Appendix: Settling time of a distributed word line

A.1 Statement and conventions

A word line is modelled as a uniform line with total series resistance R and total capacitance C to conductors at fixed potential. The position x runs from 0 at the driven end to 1 at the far end. The line starts at a uniform voltage. At time t = 0 an ideal source of zero internal resistance steps the end x = 0 to the target voltage, and the end x = 1 is open.

Let v(x, t) be the voltage change divided by the full step, so that v = 0 at the start and v = 1 at the target. The remaining error is u = 1 − v. The settling time t_ε is the last instant at which the far-end error has magnitude ε; after it the error stays below ε. The logarithm ln is natural. The result is

t_ε ≈ (4RC/π²) ln(4/(πε)) for small ε. (1)

If both ends are stepped together, the midpoint takes the role of the far end and the time is one quarter of this.

Let i be the current towards increasing x, divided by the voltage step. Ohm's law and charge conservation give

∂v/∂x = −R i, ∂i/∂x = −C ∂v/∂t.

Eliminating i and writing τ = t/(RC) gives the line equation

∂²v/∂x² = ∂v/∂τ, (2)

with v(0, τ) = 1 for τ > 0, ∂v/∂x = 0 at x = 1, and v(x, 0) = 0. In scaled time, the right side of (1) is

τ₁ = (4/π²) ln(4/(πε)), equivalent to (4/π) exp(−π²τ₁/4) = ε. (3)

A.2 First derivation: relaxation modes

The error u obeys the same equation (2), with u(0, τ) = 0, ∂u/∂x = 0 at x = 1, and u(x, 0) = 1. A product sin(kx) exp(−k²τ) satisfies the equation and the condition at x = 0. The condition at x = 1 requires cos k = 0, hence

kₙ = (n + 1/2)π, n = 0, 1, 2, …

These sines are the eigenfunctions of a regular Sturm–Liouville problem. They are therefore orthogonal and complete on 0 < x < 1, and the integral of sin²(kₙx) over this interval is 1/2. The coefficients of the initial error are

bₙ = 2 ∫₀¹ sin(kₙx) dx = 2/kₙ,

because cos kₙ = 0. Thus

u(x, τ) = Σₙ (2/kₙ) sin(kₙx) exp(−kₙ²τ). (4)

This solution is unique. The difference w of two solutions vanishes at x = 0, has zero slope at x = 1 and starts from zero in mean square. Integration by parts gives

d/dτ ∫₀¹ w² dx = −2 ∫₀¹ (∂w/∂x)² dx ≤ 0,

so w remains zero.

At the far end sin kₙ = (−1)ⁿ, and (4) becomes

u(1, τ) = (4/π) Σₙ [(−1)ⁿ/(2n + 1)] exp(−(2n + 1)²π²τ/4). (5)

The terms alternate in sign and decrease in magnitude. The sum therefore lies between its first term and the sum of its first two terms:

u(1, τ) = (4/π) exp(−π²τ/4) (1 − δ), 0 < δ < (1/3) exp(−2π²τ), for τ > 0. (6)

The error after truncating (5) is at most the first omitted term, which is bounded by a quantity independent of τ that tends to zero. The series thus converges uniformly for τ ≥ 0 and is continuous there. It starts at (4/π)(1 − 1/3 + 1/5 − …) = 1 and tends to zero at late times. For every 0 < ε < 1 there is consequently a last instant τ* at which u(1, τ*) = ε.

Setting (6) equal to ε and taking the logarithm gives

τ* = τ₁ + (4/π²) ln(1 − δ*), (7)

where δ* is δ at τ*. Since u(1, τ) is positive at every finite time, τ* grows without bound as ε → 0. Then δ* → 0 and τ* − τ₁ → 0, which proves (1). Since the logarithm in (7) is negative, τ₁ is an upper bound on the settling time.

τ, the time in units of RC, runs along the horizontal axis, and the curves show the far-end error u(1, τ) of the line driven at one end, in full and from the first term of (5) alone. At a height ε < 1 the full curve gives τ* and the first term gives τ₁. The two curves differ visibly only at early times and merge well before the error has fallen to one half.

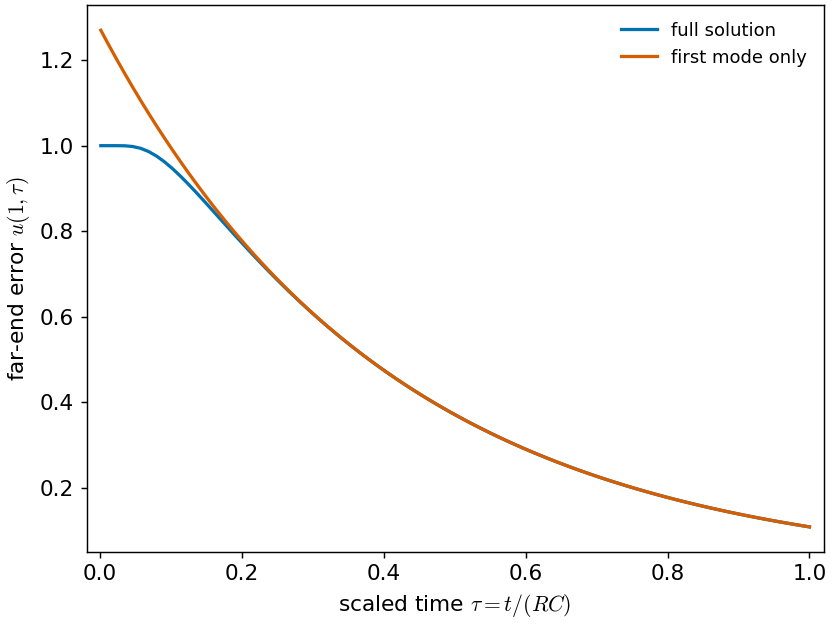

The size of the omission follows from (3) and (6). At τ₁ the far-end error is below ε by a relative amount smaller than (1/3)(πε/4)⁸. This bound is 4.8 × 10⁻¹⁸ for ε = 1 percent and 4.8 × 10⁻²⁶ for ε = 0.1 percent.

The mode series also shows when the far end governs the whole line. Put φ = π(1 − x)/2 and q = exp(−2π²τ). With m = 2n + 1, sin(kₙx) = (−1)ⁿ cos(mφ), and 1 − cos(mφ) ≤ m²(1 − cos φ). Subtracting (4) from (5) therefore gives

u(1, τ) − u(x, τ) ≥ (4/π) exp(−π²τ/4) (1 − cos φ) (1 − S),

S = 3q + 5q³ + 7q⁶ + …

For q ≤ 1/4 the first term of S is at most 3/4, and each later term is less than 1/8 of its predecessor. Hence S < 6/7, and no point has a larger u than the far end. Under the same condition u(x, τ) is not negative, because |sin(mθ)| ≤ m sin θ for θ = πx/2 and the higher modes together cannot exceed the first. Once τ ≥ (ln 4)/(2π²), a settled far end therefore means a settled line.

A.3 Second derivation: transfer function and contour shift

This route starts again from (2) and uses no mode expansion. Define the Laplace transform

V(x, s) = ∫₀^∞ v(x, τ) exp(−sτ) dτ, Re s > 0.

Since v(x, 0) = 0, equation (2) becomes ∂²V/∂x² = sV, with V(0, s) = 1/s and zero slope at x = 1. Its solution is

V(x, s) = cosh(√s (1 − x)) / (s cosh √s).

The far end thus has the transform

F(s) = 1/(s cosh √s). (8)

The hyperbolic cosine is even, so F does not depend on the sign chosen for √s and has no branch cut. Its poles are s = 0 and the points where cosh √s = 0, namely s = −π²/4, −9π²/4, and so on.

The inverse transform is

v(1, τ) = (1/(2πi)) ∫ F(s) exp(sτ) ds,

where i in this section is the imaginary unit and the path is a vertical line with Re s > 0. Choose the root with Re √s ≥ 0. For s = p + iω,

|cosh √s| ≥ sinh(Re √s), Re √s = √((|s| + p)/2).

At fixed p, or for p in a bounded interval, this lower bound grows exponentially in √|ω| at large |ω|. The integral converges absolutely, and horizontal connecting segments contribute nothing in the limit |ω| → ∞. The path may therefore be moved to Re s = −π². It meets no pole there, and it crosses exactly two poles on the way.

At s = 0 the residue of F(s) exp(sτ) is 1. At s₀ = −π²/4, the derivative of cosh √s is sinh(√s)/(2√s). With √s₀ = iπ/2 and sinh(iπ/2) = i, the residue is

2 exp(s₀τ)/(√s₀ sinh √s₀) = −(4/π) exp(−π²τ/4).

Consequently

u(1, τ) = (4/π) exp(−π²τ/4) − r(τ), |r(τ)| ≤ K exp(−π²τ), (9)

where r is the integral along the shifted path and

K = (1/π) ∫₀^∞ dω / [|s| √(sinh²a + cos²b)],

|s| = √(π⁴ + ω²), b = √((|s| + π²)/2), a = ω/(2b).

The square root in the denominator is |cosh √s| on the shifted path, and the two halves of that path contribute equally to the bound. Numerical integration gives K = 0.294.

Equation (9) can be written as

u(1, τ) = (4/π) exp(−π²τ/4) (1 + ρ), |ρ| ≤ (πK/4) exp(−3π²τ/4).

At sufficiently late times u is positive and tends to zero. As ε → 0 the last crossing τ* therefore moves to infinity. Taking the logarithm at that crossing gives

τ* = τ₁ + (4/π²) ln(1 + ρ*), ρ* → 0,

where ρ* is ρ at τ*. This proves (1) a second time. At τ₁ the relative deviation of the error from ε is at most K(π/4)⁴ε³, or 1.1 × 10⁻⁷ for the 1 percent criterion.

A.4 Both ends driven

Let equal ideal sources step both ends at the same instant. The equation, the initial state and the boundary conditions are unchanged by reflection about the midpoint, so the unique solution is symmetric. The current through the midpoint is then zero.

Each half is a line with resistance R/2 and capacitance C/2, driven at one end and open at the other. Its resistance–capacitance product is RC/4. Substitution into (1) gives

t_ε(both ends) ≈ (RC/π²) ln(4/(πε)). (10)

The factor of four is the square of the factor by which the driven length has been halved.

A.5 Program and read settling

Take a model word line with an assumed product RC = 1000 ns. The program pulse must settle to 1 percent of its step and the read voltage to 0.1 percent of its step. Equations (1) and (10) give:

Program, one end driven: 1964 ns
Program, both ends driven: 491.1 ns
Read, one end driven: 2898 ns
Read, both ends driven: 724.4 ns

The read criterion takes 1.48 times as long as the program criterion on the same line. A tenfold tighter tolerance adds (4 ln 10/π²)RC, which is 0.933 RC with one driven end and a quarter of that with two. The voltage step itself cancels, because each tolerance is a fraction of its own step.

Both single-ended times exceed the threshold RC (ln 4)/(2π²) = 70.2 ns from A.2. The listed times therefore cover every point of the line. For two driven ends the same argument applies to each half, with the threshold also divided by four.

A.6 What each route assumes

Both routes assume constant, uniformly distributed R and C, no inductance or leakage, fixed potentials on the surrounding conductors, a uniform initial voltage and an ideal step source. The single-ended result also assumes an open far end. The double-ended result assumes equal and simultaneous steps.

The mode derivation assumes the completeness of the Sturm–Liouville eigenfunctions. It uses the initial state through the coefficients bₙ. Its alternating series supplies a bound for every 0 < ε < 1 and shows that (1) errs towards a longer time.

The transform derivation assumes the Laplace inversion theorem and the residue theorem. It uses the initial state when the time derivative is transformed. It needs the two rightmost poles and a bound on the shifted integral, but neither orthogonality nor the higher modes. Its bound establishes (1) as ε → 0 without fixing the sign of the correction.